# Silver depletion by segregation in a narrow copper line

**Problem.** A model Cu–Ag line has width $w$ = 50 nm and height $h$ = 100 nm. Grain boundaries cross its whole section at a spacing $d$ = 100 nm. The line contains an overall silver atomic fraction $c$ = 0.5 at.% and reaches equilibrium at 250 °C without gaining or losing atoms.

Three parameters are assumed, so the results belong to the model:

- total density of atomic sites, $n$ = 85 nm⁻³;
- density of interface sites on the grain boundaries and on all four walls, $\sigma$ = 10 nm⁻², with no correction at edges;
- free energy released when an interior Ag atom trades places with an interface Cu atom, excluding mixing entropy, $g$ = 0.4 eV.

Each site holds one atom, Ag atoms do not interact, and no second phase forms.

Find (a) the interior Ag fraction $x$ and the interface occupancy $\theta$, (b) the occupancy predicted if depletion is ignored, and (c) the overall fraction needed for $\theta_*$ = 0.9.

## Solution

**On counting the interfaces.** One grain has volume $whd$ and wall area $2(w+h)d$. Its two boundaries are each shared with a neighbour and together contribute $wh$. The interface area per volume is therefore

$$S=\frac1d+\frac2w+\frac2h,$$

here 0.0700 nm⁻¹.

**On "per bulk atom".** The interface sites, $\sigma S$ = 0.700 nm⁻³, are part of $n$, which leaves $n-\sigma S$ interior (bulk) sites per volume. The number of interface sites and the total number of Ag atoms, each per interior site, are

$$a=\frac{\sigma S}{n-\sigma S},\qquad x_0=\frac{cn}{n-\sigma S}=(1+a)c.$$

The units cancel, giving $a$ = 0.00830 and $x_0$ = 0.00504. Conservation of silver reads

$$x_0=x+a\theta. \tag{1}$$

**On the origin of the isotherm.** For large numbers of randomly placed atoms, Stirling's formula gives the free energy per interior site, up to a constant, as

$$f=-ga\theta+k_BT\,[\,s(x)+a\,s(\theta)\,],$$

where $s(y)=y\ln y+(1-y)\ln(1-y)$. Equation (1) imposes $dx/d\theta=-a$, so

$$\frac{df}{d\theta}=a\left[-g+k_BT\left(\ln\frac{\theta}{1-\theta}-\ln\frac{x}{1-x}\right)\right].$$

The bracket increases with $\theta$, so its zero is the minimum of $f$:

$$\frac{\theta}{1-\theta}=K\frac{x}{1-x},\qquad K=e^{g/k_BT}. \tag{2}$$

Positive $g$ thus means enrichment of the interfaces. At $T$ = 523.15 K, $k_BT$ = 0.0451 eV and $K$ = 7140.

**On what "dilute" means.** The premise is $x\ll1$, which replaces $1-x$ by 1 in (2) and puts no restriction on $Kx$:

$$\theta=\frac{Kx}{1+Kx}. \tag{3}$$

Inserting (3) into (1) and multiplying by $1+Kx$ gives

$$P(x)\equiv Kx^2+bx-x_0=0,\qquad b=1+aK-Kx_0. \tag{4}$$

**On the choice of root.** The product of the roots is $-x_0/K<0$, so one is positive and one negative. Since $P(0)=-x_0<0$ and $P(x_0)=aKx_0>0$, the positive root lies below $x_0$: the interior is depleted. For either sign of $b$ this root is

$$x=\frac{\sqrt{b^2+4Kx_0}-b}{2K}=\frac{2x_0}{b+\sqrt{b^2+4Kx_0}}. \tag{5}$$

**Answer (a).** With $aK$ = 59.2 and $Kx_0$ = 36.0, the coefficient is $b$ = 24.3. Equation (5) gives $x$ = 0.0196 at.%, lower than $c$ by a factor of 25.5. Equation (3) gives $\theta$ = 0.583. The interfaces hold the share $a\theta/x_0$ = 96.1 % of the silver.

**Answer (b).** Ignoring depletion means putting $x_0$ for $x$ in (3), which yields an occupancy of 0.973. That occupancy would take 1.60 times the silver present in the line. By (1), $\theta$ cannot exceed $x_0/a$ = 0.607, however strong the binding.

The overall fraction $c$ is varied in the figure, which shows $\theta$ with and without depletion for the same line at 250 °C and $g$ = 0.4 eV. With depletion ignored, the interfaces would be half full already at $c$ = 0.0139 at.%. With silver conserved, $\theta$ stays just below the limit $x_0/a$ and bends toward saturation only near $c=a/(1+a)$ = 0.824 at.%, where the line holds one Ag atom per interface site.

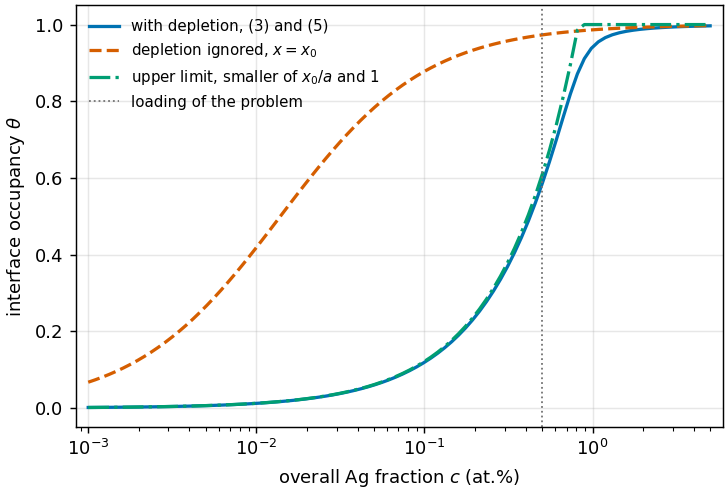

**On the two limits.** Equations (1) and (3) can be rearranged in two ways:

$$x=\frac{x_0}{1+aK/(1+Kx)}=x_0-a+\frac{a}{1+Kx}.$$

Hence $x$ exceeds both $x_0/(1+aK)$ and $x_0-a$. It approaches the first bound for $Kx\ll1$, where the interfaces take a fixed share of the silver. It exceeds the second by $a(1-\theta)$, the vacant interface capacity, which vanishes as the interfaces fill. For three loadings of this line:

| $c$ (at.%) | $\theta$ | $x$ (at.%) | Larger bound (at.%) |
|---|---|---|---|
| 0.02 | 0.0239 | 3.43 × 10⁻⁴ | 3.35 × 10⁻⁴ |
| 0.5 | 0.583 | 0.0196 | 0.00837 |
| 2 | 0.988 | 1.20 | 1.19 |

The first bound is the larger in the first two rows, the second in the last. At the loading of the problem, the root is 2.35 times the larger bound.

**Answer (c).** With the occupancy prescribed, (3) and (1) are solved in turn:

$$x_*=\frac{\theta_*}{K(1-\theta_*)},\qquad c_*=\frac{x_*+a\theta_*}{1+a}.$$

The interior must hold $x_*$ = 0.126 at.%, and the line as a whole needs $c_*$ = 0.866 at.%.

**On checking the dilute premise.** Keeping $1-x$ in (2) gives $\theta=Kx/[1+(K-1)x]$, and (1) becomes

$$(K-1)x^2+[\,1+aK-(K-1)x_0\,]x-x_0=0.$$

For the data of part (a), its positive root lies below that of (4) by the fraction 1.8 × 10⁻⁴.